# Underpotential window for electrochemical growth of a binary compound

**Result.** Let M be the less noble component of a compound $\mathrm{MX}_y$, and let the compound touch elemental X at unit activity. Then M enters the compound from its ion $\mathrm{M}^{n+}$ at potentials up to

$$\Delta E=-\frac{\Delta G_f}{nF}$$

positive of the potential of elemental M in the same electrolyte. Here $\Delta G_f<0$ is the Gibbs energy of formation per mole of M atoms. If $\mathrm{MX}_y$ is the one stable compound of M and X, $\Delta E$ is also the full width of its window of M activity, expressed as a potential. If an M-richer compound is stable too, the shift $\Delta E$ stays, but the window is narrower (section 8).

## 1. Premises and conventions

1. Temperature $T$ and pressure are fixed. All solids are bulk phases without strain energy or interface energy.
2. Elemental M and elemental X are pure phases. They are the reference states, with activity 1:
$$\mu_M=\mu_M^\circ+RT\ln a_M,\qquad \mu_X=\mu_X^\circ+RT\ln a_X .$$
3. $\mathrm{MX}_y$ is a line compound: its composition is fixed. Its Gibbs energy per mole of M atoms is $g$, so that
$$\Delta G_f=g-\mu_M^\circ-y\mu_X^\circ<0. \tag{1}$$
4. M passes between electrode and electrolyte by $\mathrm{M}^{n+}+n\,e^-\rightleftharpoons \mathrm{M}$. X does not pass into the electrolyte and takes part in no charge transfer of its own.
5. Up to section 7, $\mathrm{MX}_y$ is the one compound in the M–X system.
6. Potentials follow the reduction convention: a more positive electrode has electrons of lower electrochemical potential.

The working electrode is measured against a piece of elemental M in the same electrolyte. With $E$ the potential of the working electrode and $E_M$ that of elemental M, both against one common reference, define

$$U=E-E_M .$$

Positive $U$ is underpotential: elemental M is not yet deposited there, as section 5 proves.

## 2. The potential measures the activity of M

Let $\tilde\mu_+$ be the electrochemical potential of $\mathrm{M}^{n+}$ in the electrolyte. At zero current it is the same at both electrodes. Let $\tilde\mu_e$ and $\tilde\mu_e^{M}$ be the electrochemical potentials of electrons in the working electrode and in elemental M.

Equilibrium of the ion reaction at each electrode requires

$$\tilde\mu_+ + n\tilde\mu_e=\mu_M,\qquad \tilde\mu_+ + n\tilde\mu_e^{M}=\mu_M^\circ .$$

The voltage between the two electrodes, read through leads of one metal, is set by the electrons:

$$\tilde\mu_e-\tilde\mu_e^{M}=-FU .$$

Subtract the second equilibrium from the first. The ion term cancels:

$$\mu_M-\mu_M^\circ=-nFU,\qquad\text{so}\qquad U=-\frac{RT}{nF}\ln a_M . \tag{2}$$

Consequences:

- $a_M=1$ gives $U=0$.
- $a_M<1$ gives $U>0$. Lower activity of M in the solid means a more positive equilibrium potential.
- A fixed $U$ imposes a fixed $\mu_M$ on the solid. The electrode acts as a reservoir of M.

## 3. The compound ties the two activities together

Take the reaction $\mathrm{M}+y\mathrm{X}\rightleftharpoons\mathrm{MX}_y$. When the compound is in equilibrium with its components at chemical potentials $\mu_M$ and $\mu_X$, forming one more mole costs no Gibbs energy:

$$\mu_M+y\mu_X=g .$$

Insert the activities from premise 2 and use (1):

$$RT\ln a_M+y\,RT\ln a_X=\Delta G_f . \tag{3}$$

In exponential form,

$$a_M\,a_X^{\,y}=K,\qquad K=e^{\Delta G_f/RT}<1 .$$

One degree of freedom is left. It can be set by the potential, through (2), or by a second solid phase.

Eliminating $a_M$ between (2) and (3) gives the equilibrium potential of the compound for any activity of X:

$$U=-\frac{\Delta G_f}{nF}+\frac{yRT}{nF}\ln a_X . \tag{4}$$

## 4. The two edges of the window

**Edge in contact with X.** Elemental X fixes $a_X=1$. The logarithm in (4) vanishes:

$$U_X=-\frac{\Delta G_f}{nF},\qquad a_M=K . \tag{5}$$

This is the stated shift. It is positive because $\Delta G_f<0$.

**Edge in contact with M.** Elemental M fixes $a_M=1$. Then (2) and (3) give

$$U=0,\qquad RT\ln a_X=\frac{\Delta G_f}{y} .$$

**Width.** The difference of the edges is

$$\Delta E=U_X-0=-\frac{\Delta G_f}{nF} .$$

The same width follows from the Gibbs–Duhem relation. At fixed $T$ and pressure, the line compound obeys $d\mu_M+y\,d\mu_X=0$. Go from the X edge, where $\mu_X-\mu_X^\circ=0$, to the M edge, where $\mu_X-\mu_X^\circ=\Delta G_f/y$:

$$\Delta\mu_M=-\int_0^{\Delta G_f/y}y\,ds=-\Delta G_f .$$

Here $s=\mu_X-\mu_X^\circ$. Thus $\mu_M$ rises by $-\Delta G_f$ across the window, and by (2) the potential falls by $-\Delta G_f/(nF)$.

Three ways to state one width:

| Quantity | X edge | M edge | Size of the change |
|---|---|---|---|
| $U$ | $-\Delta G_f/(nF)$ | $0$ | $-\Delta G_f/(nF)$ |
| $\ln a_M$ | $\Delta G_f/(RT)$ | $0$ | $-\Delta G_f/(RT)$ |
| $\ln a_X$ | $0$ | $\Delta G_f/(yRT)$ | $-\Delta G_f/(yRT)$ |

The stoichiometric number $y$ enters the window of X but not the window of M, because $\Delta G_f$ is counted per M atom.

## 5. Proof that the compound is the stable phase between the edges

Two-phase equilibria locate the edges. It remains to show which phase is stable on each side.

Keep one mole of X in the electrode and let M enter freely at the chemical potential imposed by $U$, which is $\mu_M^\circ-nFU$. The stable state minimises

$$\Omega=G-(\mu_M^\circ-nFU)\,N_M ,$$

where $G$ is the Gibbs energy of the solids and $N_M$ the amount of M in them.

Describe a general mixture of the three phases as follows:

- a fraction $\alpha$ of X is elemental, with $0\le\alpha\le1$;
- the rest of X is bound in $(1-\alpha)/y$ moles of compound;
- $\beta\ge0$ moles of M are elemental.

Then

$$G=\alpha\mu_X^\circ+\frac{1-\alpha}{y}\,g+\beta\mu_M^\circ,\qquad N_M=\frac{1-\alpha}{y}+\beta .$$

Replace $g$ by $\Delta G_f+\mu_M^\circ+y\mu_X^\circ$. The terms in $\mu_M^\circ$ cancel, and those in $\mu_X^\circ$ add up to one $\mu_X^\circ$:

$$\Omega-\mu_X^\circ=\frac{1-\alpha}{y}\,(\Delta G_f+nFU)+\beta\,nFU . \tag{6}$$

This is linear in $\alpha$ and in $\beta$, so the signs of the two coefficients decide:

- **$U>U_X$.** Here $\Delta G_f+nFU>0$ and $nFU>0$. The minimum has $\alpha=1$, $\beta=0$: elemental X, no M taken up.
- **$0<U<U_X$.** Here $\Delta G_f+nFU<0$ and $nFU>0$. The minimum has $\alpha=0$, $\beta=0$: all X is bound in the compound, and no elemental M is present.
- **$U<0$.** The coefficient of $\beta$ is negative. $\Omega$ falls without bound as $\beta$ grows: elemental M deposits.

The compound is therefore stable exactly between the edges found in section 4. This proves the statement on the full width under premise 5.

## 6. Driving force for growth inside the window

Hold the electrode at $U$ and let elemental X still be present. One mole of $\mathrm{M}^{n+}$ is discharged and binds $y$ moles of X. The Gibbs energy of the solids changes by $g-y\mu_X^\circ$, and the reservoir gives up $\mu_M^\circ-nFU$. The sum is

$$\Delta G_{\rm growth}=g-y\mu_X^\circ-(\mu_M^\circ-nFU)=\Delta G_f+nFU=-nF(U_X-U) . \tag{7}$$

For deposition of elemental M the same balance gives

$$\Delta G_{\rm metal}=\mu_M^\circ-(\mu_M^\circ-nFU)=nFU .$$

Hence:

- for $0<U<U_X$ the first is negative and the second positive, so compound growth is allowed and metal deposition is not;
- at $U=0$ the driving force for compound growth equals the whole formation energy, $-\Delta G_f$;
- at $U=U_X$ it vanishes.

When elemental X has been used up, the compound stays in equilibrium with the reservoir of M at the same $U$. The activity of X in it then follows from (4):

$$a_X=\exp\!\left(\frac{\Delta G_f+nFU}{yRT}\right). \tag{8}$$

Inside the window the exponent is negative, so $a_X<1$.

## 7. What shifts the window and what changes its width

**Ion activity.** Let $a_+$ be the activity of $\mathrm{M}^{n+}$ and $E_M^\circ$ the standard potential of the $\mathrm{M}^{n+}/\mathrm{M}$ couple. The Nernst equation for elemental M is

$$E_M=E_M^\circ+\frac{RT}{nF}\ln a_+ .$$

On the common reference scale, the upper edge therefore lies at

$$E_X=E_M+U_X=E_M^\circ+\frac{RT}{nF}\ln a_+-\frac{\Delta G_f}{nF} .$$

Both edges move by the same amount when $a_+$ changes. The width does not depend on $a_+$.

**Dilution of X.** If X is offered from a phase with $a_X<1$, equation (4) lowers the highest potential of growth by $(yRT/nF)\,|\ln a_X|$. The stability range of the compound itself is unchanged, since its ends are set by elemental X and elemental M.

**Temperature.** At fixed pressure, $(\partial\Delta G_f/\partial T)_p=-\Delta S_f$, where $\Delta S_f$ is the entropy of formation per mole of M. With (5),

$$\frac{dU_X}{dT}=\frac{\Delta S_f}{nF} .$$

Since $\Delta H_f=\Delta G_f+T\Delta S_f$, the enthalpy of formation follows from the edge and its slope:

$$\Delta H_f=-nF\left(U_X-T\,\frac{dU_X}{dT}\right).$$

If $\Delta S_f<0$, the window shrinks on heating. If $\Delta S_f>0$, it widens.

## 8. A second compound narrows the window

Drop premise 5. Let a second line compound $\mathrm{MX}_z$ exist with $0<z<y$, so that it is richer in M. Write $G=\Delta G_f$ for $\mathrm{MX}_y$ and $G'$ for the formation energy of $\mathrm{MX}_z$, both per mole of M.

By the argument that led to (6), each pure state has the following value of $\Omega-\mu_X^\circ$ per mole of X:

$$\phi_X=0,\qquad \phi_y=\frac{G+nFU}{y},\qquad \phi_z=\frac{G'+nFU}{z} .$$

The edge between X and $\mathrm{MX}_y$ is still at $\phi_y=0$, that is, at $U_X=-G/(nF)$. The edge between the two compounds is at $\phi_y=\phi_z$. Multiply by $yz$ and collect terms:

$$z(G+nFU)=y(G'+nFU)\quad\Rightarrow\quad U^*=-\frac{yG'-zG}{(y-z)\,nF} . \tag{9}$$

Because $1/z>1/y$, $\phi_z$ rises faster with $U$ than $\phi_y$. So $\mathrm{MX}_y$ has the lower value for $U>U^*$, and $\mathrm{MX}_z$ for $U<U^*$.

Both compounds have a window of stability if $0<U^*<U_X$. In terms of formation energies:

- $U^*>0$ means $yG'<zG$;
- $U^*<U_X$ means $G'>G$.

The window of $\mathrm{MX}_y$ then has the width

$$U_X-U^*=\frac{y\,(G'-G)}{(y-z)\,nF} . \tag{10}$$

It is smaller than $-G/(nF)$ by $U^*$. The shift against elemental M and the width of the window are thus two different quantities once a second compound is stable. Setting $z=0$ and $G'=0$, the values of elemental M, turns (10) back into $-G/(nF)$.

**X-richer compounds.** Let $\mathrm{MX}_w$ with $w>y$ have formation energy $G_w$ per mole of M. The reaction

$$\mathrm{MX}_y+(w-y)\,\mathrm{X}\rightarrow\mathrm{MX}_w$$

changes the Gibbs energy by $G_w-G$. If $G_w<G$, contact between $\mathrm{MX}_y$ and X is metastable, and (5) is the potential of that metastable contact. For a stable contact, no X-richer compound may have $G_w<G$.

## 9. Check by electrical work

Start from one mole of X and add M reversibly. The equilibrium potential is a staircase in the charge $q$ passed.

With one compound, $U=U_X$ from $q=0$ to $q=nF/y$. At the end of this step all X is bound. The electrical work delivered is

$$\int_0^{nF/y}U\,dq=\frac{nF}{y}\,U_X=-\frac{\Delta G_f}{y} .$$

This is the Gibbs energy released by forming $1/y$ moles of compound from the elements, as the reversible-work theorem demands at fixed $T$ and pressure.

With two compounds, the steps are $U_X$ up to $nF/y$ and $U^*$ from there to $nF/z$. With (9),

$$\frac{nF}{y}\,U_X+nF\left(\frac1z-\frac1y\right)U^*=-\frac{G}{y}-\frac{yG'-zG}{yz}=-\frac{G'}{z} .$$

The area under the staircase equals the Gibbs energy released by forming $1/z$ moles of $\mathrm{MX}_z$. The intermediate compound drops out, as it must for a state function.

## 10. Illustration: ZnSe from $\mathrm{Zn}^{2+}$ on Se

**Model.** A film of elemental Se at unit activity is held in an electrolyte with $\mathrm{Zn}^{2+}$ at 300 K. Zinc enters and forms ZnSe:

$$\mathrm{Zn}^{2+}+2e^-+\mathrm{Se}\rightarrow\mathrm{ZnSe},\qquad n=2,\quad y=1 .$$

The model takes ZnSe as the one compound of Zn and Se and lets no Se pass into the electrolyte. Its formation energy is an assumed parameter, $-\Delta G_f=$ 160 kJ per mole of Zn. The potentials and activities below are those of this model.

**Upper edge and width.** From (5),

$$U_X=-\frac{\Delta G_f}{2F},$$

which gives $U_X=$ 0.829 V positive of elemental Zn in the same electrolyte. Since the model has one compound, this is also the full width of the window.

Compared with the deposition of elemental Zn, the growth of ZnSe on elemental Se has a Gibbs energy change that is lower by $-\Delta G_f=$ 160 kJ per mole of Zn at every potential. The plot shows both changes from section 6 against $U$, at 300 K and with Se at unit activity. Between $U=0$ and $U_X$ the line for growth lies below zero and the line for metal deposition above it, so only the compound can form there.

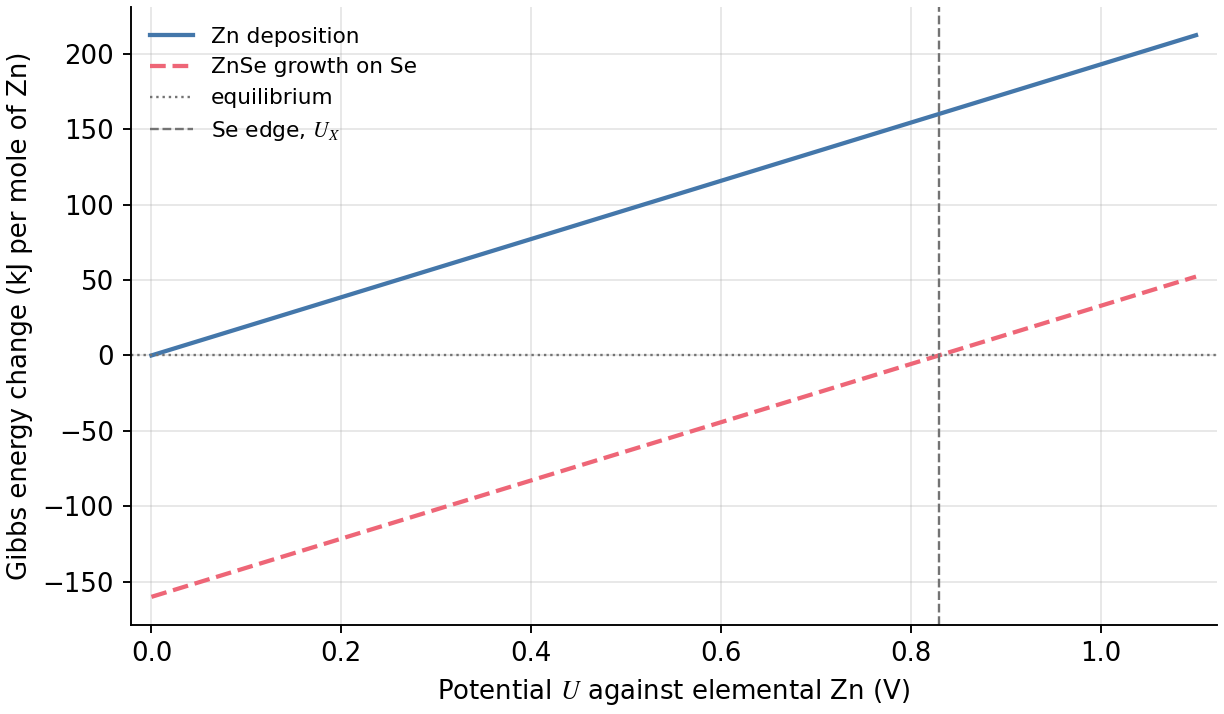

**Activity of Zn.** At the Se edge, $a_{\rm Zn}=K=$ 1.39 × 10⁻²⁸. At the Zn edge it is 1. The window spans 27.9 decades of Zn activity.

**Ion activity.** A tenfold drop in the activity of $\mathrm{Zn}^{2+}$ moves both edges by $RT\ln 10/(2F)=$ 29.8 mV in the negative direction. The width stays the same.

**A point inside the window.** Hold the electrode at $U=$ 0.4 V, which lies between 0 and $U_X$.

- By (7), each mole of Zn that binds elemental Se releases 82.8 kJ.
- By (2), the Zn activity imposed on the solid is 3.64 × 10⁻¹⁴, so elemental Zn does not deposit.
- Once the Se is used up, (8) gives an Se activity of 3.81 × 10⁻¹⁵ in the compound. The product of the two activities is again $K$.

**Charge for a film.** Let the finished ZnSe film be dense and flat, with a thickness $h=$ 10 nm and the bulk lattice constant $a=$ 5.6676 Å (compiled value, Albrecht 1997). In the zinc-blende cell, Zn sits on the eight corners and six face centres, which makes $8/8+6/2=4$ Zn atoms per volume $a^3$. Each takes two electrons, so the charge per area is

$$\frac{Q}{A}=\frac{8\,e\,h}{a^3},$$

which is 70.4 C/m². Passed reversibly at $U_X$ against an electrode of elemental Zn, this charge delivers an electrical work of 58.4 J/m². That equals the formation energy of the Zn atoms bound per area of film.